# One screening too many: the flat-band shift of a dipole sheet

**Conventions**

- $z$ runs along the stack normal, from the semiconductor surface ($z=0$) to the gate ($z=t$).
- A dipole moment points from negative to positive charge. It counts as positive when it points to the gate.
- *Source charge*: the charge placed in the oxide, without the polarization it induces there.
- *Bare moment* $p$: normal moment of the source charge, per dipole.
- *Screened moment* $p_s$: normal moment of source charge plus induced polarization charge, per dipole.
- $\Delta V$: change of flat-band voltage caused by adding the sheet. Work functions and all other charges stay as they were.

**Model**

A lower oxide $k_1$ and an upper oxide $k_2$ stand for SiO$_2$ and ZrO$_2$. Both respond linearly and locally, and each keeps its permittivity right up to the interface. The Mg dipoles form a uniform sheet: source charge $-q$ per dipole at distance $d_1$ below the interface, $+q$ at distance $d_2$ above it. Charge is averaged over the plane, so fields depend on $z$ alone.

| quantity | value | status |
|---|---|---|
| coverage $\theta$ | 0.1 monolayer | given |
| sites per monolayer $n$ | 10¹⁵ cm$^{-2}$ | assumed |
| source charge $q$ | 1 elementary charge | assumed |
| $d_1$, $d_2$ | 0.1 nm, 0.1 nm | assumed |
| $k_1$, $k_2$ | 4, 20 | assumed |

The orientation, positive end to the gate, is assumed too. All voltages below are results of this model.

## The attempt (WRONG: do not use its result)

**A1. Sheet density.** $N=\theta n=$ 1.00 × 10¹⁴ cm$^{-2}$. The source planes carry $\mp\sigma$ with $\sigma=Nq$.

**A2. All charges.** At flat band the sheet adds no field at the semiconductor surface. Gauss's law then gives a displacement $D=-\sigma$ between the source planes and zero outside them. The field is $-\sigma/(\varepsilon_0k_1)$ below the interface and $-\sigma/(\varepsilon_0k_2)$ above it. The jumps of $\varepsilon_0E$ are the total charges per area:

| plane | total charge per area |
|---|---|
| lower source plane | $-\sigma/k_1$ |
| oxide-oxide interface | $\sigma/k_1-\sigma/k_2$ |
| upper source plane | $+\sigma/k_2$ |

They add up to zero, so their moment does not depend on the origin.

**A3. Moment.** Measured from the interface,

$$Np_s=\left(-\frac{\sigma}{k_1}\right)(-d_1)+\frac{\sigma}{k_2}\,d_2,\qquad p_s=q\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right).$$

In numbers, $p_s=$ 1.44 debye.

**A4. Effective permittivity.** The two slabs between the source planes act in series:

$$\frac1k=\frac{1}{d_1+d_2}\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right),\qquad k=\text{6.67}.$$

**A5. Voltage.** "The sheet lies in a medium of permittivity $k$, so its step is divided by $k$":

$$\Delta V_{\text{wrong}}=\frac{Np_s}{\varepsilon_0k}.$$

**Wrong answer:** $\Delta V_{\text{wrong}}=$ 0.0814 V.

## The symptom

Treat the source planes as a capacitor. Two slabs in series have the capacitance per area

$$C=\frac{\varepsilon_0}{d_1/k_1+d_2/k_2}=\frac{\varepsilon_0k}{d_1+d_2}.$$

The field of the sheet vanishes outside the planes, so the whole step $\Delta V$ lies across this capacitor, and $C\,\Delta V$ must return the source charge $\sigma$. The attempt returns

$$C\,\Delta V_{\text{wrong}}=\frac{\varepsilon_0k}{d_1+d_2}\cdot\frac{Np_s}{\varepsilon_0k}=\frac{Np_s}{d_1+d_2}=\frac{\sigma}{k}.$$

In elementary charges per area:

- put in: 1.00 × 10¹⁴ cm$^{-2}$
- returned: 1.50 × 10¹³ cm$^{-2}$

Charge is missing by the factor $k$.

A second sign needs no numbers. Multiply $k_1$ and $k_2$ by $s$ at fixed source charge. Then $C$ grows by $s$, so the voltage must fall as $1/s$. In A5, $p_s$ falls as $1/s$ and $1/k$ falls as $1/s$ as well, so the attempt falls as $1/s^2$. The oxide has been made to screen twice.

## The faulty line

**A5.** Lines A1 to A4 stand.

The factor $1/k$ in a step formula represents the polarization charge, which then must not appear in the moment. But $p_s$ from A3 was summed over all charges, polarization included. Two pairings are consistent:

| charges in the moment | moment | permittivity in the formula |
|---|---|---|
| source charge | $p$ | $\varepsilon_0k$ |
| source and polarization charge | $p_s$ | $\varepsilon_0$ |

A5 takes the moment from the second row and the permittivity from the first.

## The mended derivation

**1. Flat-band condition.** The semiconductor is neutral and field-free at flat band, both without the sheet and with it. The *change* of displacement at $z=0$ is therefore zero. The response is linear, so the changes obey Gauss's law with the sheet's source charge $\rho$ alone:

$$D(z)=\int_0^z\rho(z')\,dz'.$$

**2. Voltage.** With unchanged work functions, the gate voltage at flat band changes by the potential that the sheet adds between $0$ and $t$:

$$\Delta V=-\int_0^t\frac{D(z)}{\varepsilon_0k(z)}\,dz.$$

**3. Insert the sheet.** $D=-\sigma$ over $d_1$ in the lower oxide and over $d_2$ in the upper one, zero elsewhere:

$$\Delta V=\frac{\sigma}{\varepsilon_0}\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right).$$

**4. Bare moment.** With $p=q(d_1+d_2)$ and $k$ from A4,

$$\boxed{\Delta V=\frac{Np}{\varepsilon_0k}}$$

**5. Screened moment.** Let $\rho_{\text{tot}}=\varepsilon_0\,dE/dz$ be the total charge density that goes with the sheet. Its field $E$ vanishes at both ends of the stack: at $z=0$ by step 1, at $z=t$ because the sheet is neutral. Integration by parts gives

$$Np_s=\int_0^tz\,\rho_{\text{tot}}\,dz=\varepsilon_0\bigl[zE\bigr]_0^t-\varepsilon_0\int_0^tE\,dz=\varepsilon_0\,\Delta V.$$

Hence

$$\boxed{\Delta V=\frac{Np_s}{\varepsilon_0}},\qquad p_s=\frac pk.$$

No permittivity of the oxide is left to divide by.

**6. Sign.** A sheet pointing to the gate raises the flat-band voltage. Reversing the dipoles reverses $\Delta V$.

**7. Shape of the sheet.** Let the source charge be spread over a finite thickness inside a region of uniform $k$, with zero net charge. Integrating step 2 by parts gives

$$\Delta V=\frac{1}{\varepsilon_0k}\int_0^tz\,\rho(z)\,dz=\frac{Np}{\varepsilon_0k}.$$

The moment per area fixes the shift, whatever the profile.

## What depth does and does not do

Neither $t$ nor the distance of the sheet from the semiconductor appears in step 3. A thicker lower oxide carries the interface and its sheet away from the semiconductor and leaves $\Delta V$ as it was.

The same follows from lever arms. A source plane of charge $Q$ per area at $z_0$ shifts the flat-band voltage by

$$-\frac{Q}{\varepsilon_0}\int_{z_0}^{t}\frac{dz}{k(z)}.$$

For the pair $-\sigma$, $+\sigma$ the stretch from the upper plane to the gate cancels. The stretch between the planes remains.

Depth matters through $k$. Move the pair off the interface, with $N$ and $p$ fixed:

| position of the pair | effective $k$ | $\Delta V$ in V |
|---|---|---|
| wholly in the lower oxide | 4 | 0.905 |
| across the interface, as in the model | 6.67 | 0.543 |
| wholly in the upper oxide | 20 | 0.181 |

Within one oxide the shift is independent of depth. From one oxide to the other it changes as $1/k$.

## Size of the error

The model sheet has $p=$ 9.61 debye, $p_s=$ 1.44 debye and $k=$ 6.67.

| calculation | formula | result in V |
|---|---|---|
| bare moment, divided by $k$ | $Np/(\varepsilon_0k)$ | 0.543 |
| screened moment, not divided | $Np_s/\varepsilon_0$ | 0.543 |
| **wrong:** screened moment, divided by $k$ | $Np_s/(\varepsilon_0k)$ | 0.0814 |

The correct shift is **0.543 V**. The attempt falls short by

$$\Delta V-\Delta V_{\text{wrong}}=\Delta V\left(1-\frac1k\right),$$

which is 0.461 V, or 85 % of the correct shift.

$\Delta V$ from the correct formula and from the slip is plotted against the effective permittivity $k$, with the coverage held at 0.1 monolayer and the bare moment at 9.61 debye. The two lines meet at $k=1$, where there is nothing to screen, and separate by the factor $k$ as the permittivity grows. The vertical line marks the model sheet at $k=$ 6.67.

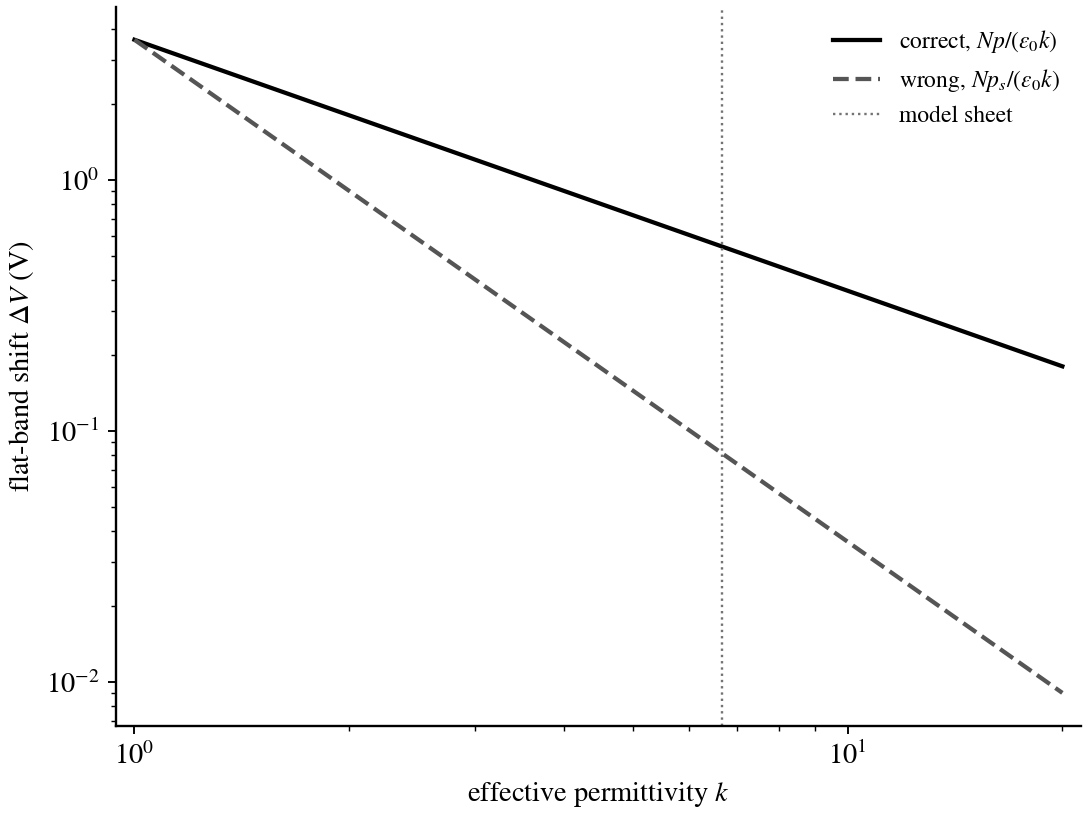

The slip also spoils the inverse task. Suppose a shift of 0.543 V is wanted and $p_s$ is kept fixed. The faulty formula asks for the coverage $k\theta=$ 0.667 monolayer instead of 0.1. A sheet made to that order would shift the flat-band voltage by $k\,\Delta V=$ 3.62 V.

## Exercises

**1.** The pair lies wholly in the upper oxide. What do the correct formula and the slip give?

*Answer.* Here $k=k_2$ and $p_s=p/k_2$. Correct: 0.181 V. Slip: 0.00905 V, too small by the factor 20.

**2.** A flat-band shift $\Delta V$ and a screened moment $p_s$ are known. Find the sheet density.

*Answer.* $N=\varepsilon_0\,\Delta V/p_s$. The permittivity of the oxide does not enter.

**3.** Two sheets have the same $N$ and the same size of bare moment. One lies wholly in the lower oxide and points to the gate; the other lies wholly in the upper oxide and points to the semiconductor. Do they cancel?

*Answer.* No. The steps add with their signs:

$$\Delta V=\frac{Np}{\varepsilon_0}\left(\frac1{k_1}-\frac1{k_2}\right),$$

here 0.724 V. Equal bare moments give unequal screened moments when $k_1\neq k_2$. Cancellation at equal $N$ requires opposite *screened* moments.